Appendix: Galvanic current of alternating metal stripes in a deep electrolyte — limits and scaling

1. Model and conventions

Two metals form a flat, gap-free array of long stripes, each of width a, in the plane y = 0. Metal 1 covers 0 < x < a, metal 2 covers a < x < 2a, and the pattern repeats with period 2a. The stripes are electrically shorted and the metal is an equipotential. The electrolyte fills y > 0, has uniform conductivity κ and obeys Ohm's law in the steady state.

Open-circuit potentials are those of the metal relative to the adjacent electrolyte. Metal 1 has the lower one, and the difference is ΔE > 0. Current density i is positive when it flows from metal into electrolyte, so metal 1 is the net anode. Both metals have the same polarization resistance R, in Ω m², and the linear law with this R is taken to hold over the whole potential range between the two open-circuit values.

Let u be the electrolyte potential, with its zero chosen so that the interface law is symmetric:

i = (±ΔE/2 − u)/R at y = 0,

with the plus sign on metal 1 and the minus sign on metal 2. Ohm's law gives i = −κ ∂u/∂y. Hence

∇²u = 0 for y > 0, u − κR ∂u/∂y = ±ΔE/2 at y = 0, u bounded as y → ∞.

The quantity sought is j, the mean of i over a stripe of metal 1. The mean over metal 2 is −j by antisymmetry.

2. Dimensional analysis

The five quantities j, ΔE, R, κ and a are built from three independent dimensions: current, voltage and length. They form two independent dimensionless groups, which may be taken as jR/ΔE and

q = a/(πκR).

Therefore j = (ΔE/R) G(q). The group q does not contain ΔE, so j is proportional to ΔE at every value of the other parameters. The length κR is the width scale against which a is measured.

3. The scaling function

The square wave ±ΔE/2 has the sine series Σ (2ΔE/nπ) sin(nπx/a), with n = 1, 3, 5, … here and in every sum over n below. A mode sin(nπx/a) exp(−nπy/a) satisfies Laplace's equation, and the boundary condition multiplies its amplitude by 1 + nπκR/a = 1 + n/q. The solution is

u = Σ (2ΔE/nπ) [q/(n + q)] sin(nπx/a) exp(−nπy/a).

Applying −κ ∂/∂y at y = 0 gives

i(x) = (2ΔE/πR) Σ sin(nπx/a)/(n + q).

The mean of sin(nπx/a) over 0 < x < a is 2/(nπ) for odd n. Thus

G(q) = (4/π²) Σ 1/[n(n + q)].

Partial fractions turn each term into (1/q)[1/n − 1/(n + q)]. With ψ the digamma function, the sum becomes

j = [2ΔE/(π²Rq)] T(q), T(q) = ψ((1 + q)/2) − ψ(1/2).

Two values follow directly: T(1) = 2 ln 2 and T(2) = 2. At q = 2, for instance, j = 2ΔE/(π²R).

4. Small q: interface control

For q > 0 each factor 1/(1 + q/n) lies between 1 − q/n and 1 − q/n + q²/n². The sums of 1/n², 1/n³ and 1/n⁴ over odd n are π²/8, 7ζ(3)/8 and π⁴/96, where ζ is the Riemann zeta function. Hence

½[1 − 7ζ(3)q/π²] < G(q) < ½[1 − 7ζ(3)q/π² + π²q²/12].

The leading result and its first correction are

j = (ΔE/2R) [1 − (7ζ(3)/π³) a/(κR) + …].

The plateau ΔE/(2R) is the current of two equal interfacial resistances in series. The lower bound shows that j falls short of the plateau by less than a fraction ε whenever q < επ²/(7ζ(3)). For ε = 1/10 this condition is q < 0.117, or a < 0.368 κR.

5. Large q: electrolyte control

The integral representations of ψ and of the logarithm give, for z > 0,

ψ(z + 1/2) − ln z = ∫₀^∞ [1/t − 1/(2 sinh(t/2))] exp(−zt) dt.

The bracket lies between 0 and t/24. The lower bound follows from sinh(t/2) > t/2. For the upper bound put s = t/2. The claim is then 1/sinh s > 1/s − s/6. It is immediate for s² ≥ 6. For s² < 6 it follows from (1 − s²/6) sinh s < s, because the power series of the left side starts with s, has no s³ term and has negative coefficients after that. Integration bounds the whole expression between 0 and 1/(24z²).

Set z = q/2 and use ψ(1/2) = −γ − 2 ln 2, where γ is Euler's constant. Then

T(q) = ln(2q) + γ + δ(q), 0 < δ(q) < 1/(6q²).

The first correction is δ ≈ 1/(6q²) as q → ∞. In the original variables,

j = (2κΔE/πa) [ln(2a/(πκR)) + γ + π²κ²R²/(6a²) + …].

Where ln(2q) + γ > 0, dropping δ lowers j by less than the fraction 1/{6q²[ln(2q) + γ]}. This bound decreases with q and equals 1/10 at q = 1.10, or a = 3.47 κR. Beyond that width the logarithmic form is accurate to within one tenth.

6. Origin of the logarithm

Write θ = πx/a and 1/(n + q) = ∫₀^∞ exp(−(n + q)t) dt. Summing the geometric series under the integral gives, for 0 < θ < π,

i(x) = (ΔE/πR) ∫₀^∞ exp(−qt) cosh t sin θ/(sinh²t + sin²θ) dt.

The integrand is positive, so metal 1 is anodic at every point. Without the factor exp(−qt) the integral equals π/2, by the substitution v = sinh t. Hence i < ΔE/(2R) for q > 0. As x → 0 from above, the kernel concentrates at t = 0 and i tends to ΔE/(2R). The current density at the metal junction therefore has the plateau value for every q, and the ratio of edge to mean current density is 1/(2G).

At fixed θ and q → ∞, the factor exp(−qt) confines the integral to small t, which gives

i(x) → κΔE/[a sin(πx/a)].

This is the current density between equipotential interfaces. It grows as 1/x near the junction, and its integral diverges logarithmically. If the integral is cut off at a distance x₀ ≪ a from each edge, the mean is (2κΔE/πa) ln(2a/(πx₀)) to leading order. It agrees with Section 5 when x₀ = κR exp(−γ). Polarization thus sets the cutoff at a distance proportional to κR, independent of stripe width.

7. Local exponents and the limits of each parameter

Define s(q) = −d ln G/d ln q. Differentiation gives

s = 1 − (q/2) ψ′((1 + q)/2)/T(q).

From the sum for G, s is also the average of q/(n + q) with positive weights 1/[n(n + q)]. Consequently 0 < s < 1 for q > 0. Since j = (ΔE/R)G(q), the local exponents are

∂ ln j/∂ ln a = −s, ∂ ln j/∂ ln κ = s, ∂ ln j/∂ ln R = −(1 − s), ∂ ln j/∂ ln ΔE = 1.

A wider stripe has a lower mean current density but a higher total current ja per unit stripe length, whose exponent in a is 1 − s. For small q, s ≈ 7ζ(3)q/π². For large q, s ≈ 1 − 1/[ln(2q) + γ].

With the other parameters held fixed, the limits are:

Width. As a → 0, j → ΔE/(2R) and ja → aΔE/(2R). As a → ∞, j falls as (ln a)/a and ja grows as ln a.

Conductivity. As κ → ∞, j reaches the plateau with a relative deficit proportional to 1/κ. As κ → 0, j vanishes as κ ln(1/κ).

Polarization resistance. As R → ∞, j falls as 1/R with a relative deficit proportional to 1/R. As R → 0, j grows as ln(1/R).

Potential difference. The dependence is linear from small to large ΔE within the linear interface law.

8. Where the crossovers lie

The two leading forms do not intersect. The logarithmic form lies below G because δ > 0, and G lies below 1/2 for q > 0. A crossover is therefore defined by half the plateau current, G = 1/4. Every term in the sum for G decreases with q, so this point is unique:

q½ = 1.31, a½ = πκR q½ = 4.11 κR.

At fixed a and R the corresponding conductivity is a/(πRq½). At fixed a and κ the corresponding resistance is a/(πκq½). The exponent condition s = 1/2 is met at q = 1.65.

Values of G and its approximations:

q = 1/10: G = 0.461; small-q form through the linear term, 0.457.
q = 1: G = 0.281; logarithmic form, 0.257.
q = 10: G = 0.0724; logarithmic form, 0.0724.

9. How deep is deep

Let the electrolyte end at an insulating surface y = h. The factor n in the interfacial current of each mode is replaced by n tₙ, with tₙ = tanh(nπh/a), and

G_h = (4/π²) Σ tₙ/[n(n tₙ + q)].

Relative to the deep limit, term n is reduced by the fraction q(1 − tₙ)/(n tₙ + q). This is less than 1 − t₁, which is less than 2 exp(−2πh/a). A relative error below ε is therefore guaranteed by

h ≥ (a/2π) ln(2/ε).

For ε = 1/100 the required depth is 0.843 a.

10. Numbers for Al and Au test stripes in developer

The following is a model of such a test structure. Al is assigned the role of metal 1 and Au that of metal 2. The assumed parameters are ΔE = 0.5 V, R = 100 Ω cm² on both metals, κ = 5 S/m for the developer and κ = 0.01 S/m for developer diluted during rinsing. R and ΔE are assumed unchanged by dilution. The results belong to this model.

The plateau is ΔE/(2R) = 25 A/m². The length κR is 50 mm in developer and 0.100 mm in the diluted bath.

Developer:
a = 10 µm: q = 6.37 × 10⁻⁵, j = 25.0 A/m², ja = 2.50 × 10⁻⁴ A/m.
a = 100 µm: q = 6.37 × 10⁻⁴, j = 25.0 A/m², ja = 0.00250 A/m.
a = 1000 µm: q = 0.00637, j = 24.9 A/m², ja = 0.0249 A/m.

Diluted developer:
a = 10 µm: q = 0.0318, j = 24.3 A/m², ja = 2.43 × 10⁻⁴ A/m.
a = 100 µm: q = 0.318, j = 19.8 A/m², ja = 0.00198 A/m.
a = 1000 µm: q = 3.18, j = 7.78 A/m², ja = 0.00778 A/m.

In developer all three widths lie in the interface-controlled regime. Even for the widest stripe, the bound of Section 4 puts the deficit from the plateau below 0.54 percent. The half-plateau width is 206 mm.

In the diluted bath the half-plateau width is 0.411 mm, which lies between the two larger stripe widths. Dilution lowers κ by a factor of 500, but it lowers j on the widest stripe by a factor of 3.20. There the local exponents are 0.603 for κ and −0.397 for R. The edge current density stays at the plateau value, so the edge-to-mean ratio is 3.21.

At which stripe widths does dilution lower the mean current density appreciably? The plot shows j against a for developer (κ = 5 S/m) and diluted developer (κ = 0.01 S/m), with ΔE = 0.5 V and R = 100 Ω cm² held fixed. The curves nearly coincide at the plateau for the narrowest stripes and are far apart between the two half-plateau widths, where the diluted bath has already left the plateau and the developer has not.

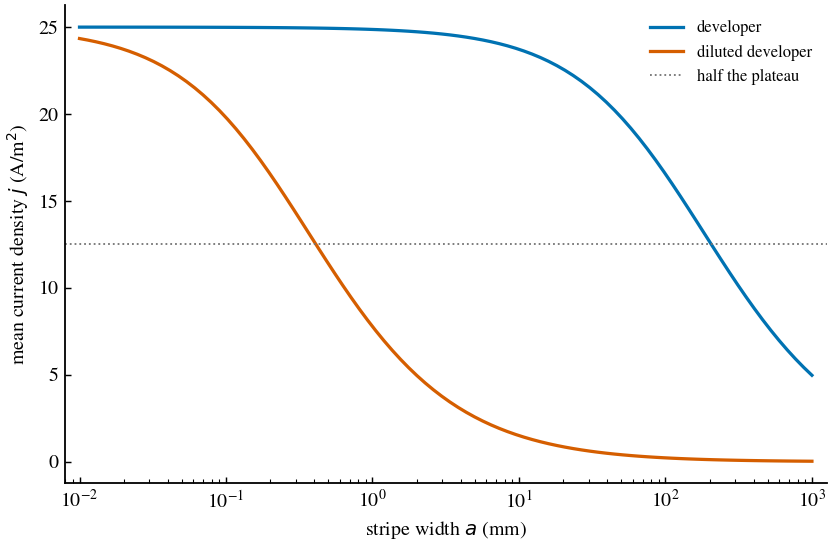

For the widest stripe at the assumed R, half the plateau is reached at κ = 0.0243 S/m. For the same stripe in undiluted developer, R would have to be 0.486 Ω cm² to reach half of its own plateau ΔE/(2R).

With a liquid depth of 2 mm, the relative depth error for the widest stripe is below 2 exp(−2πh/a) = 7.0 × 10⁻⁶. The bound is smaller for the narrower stripes, so the deep-electrolyte result applies to all entries to within this error.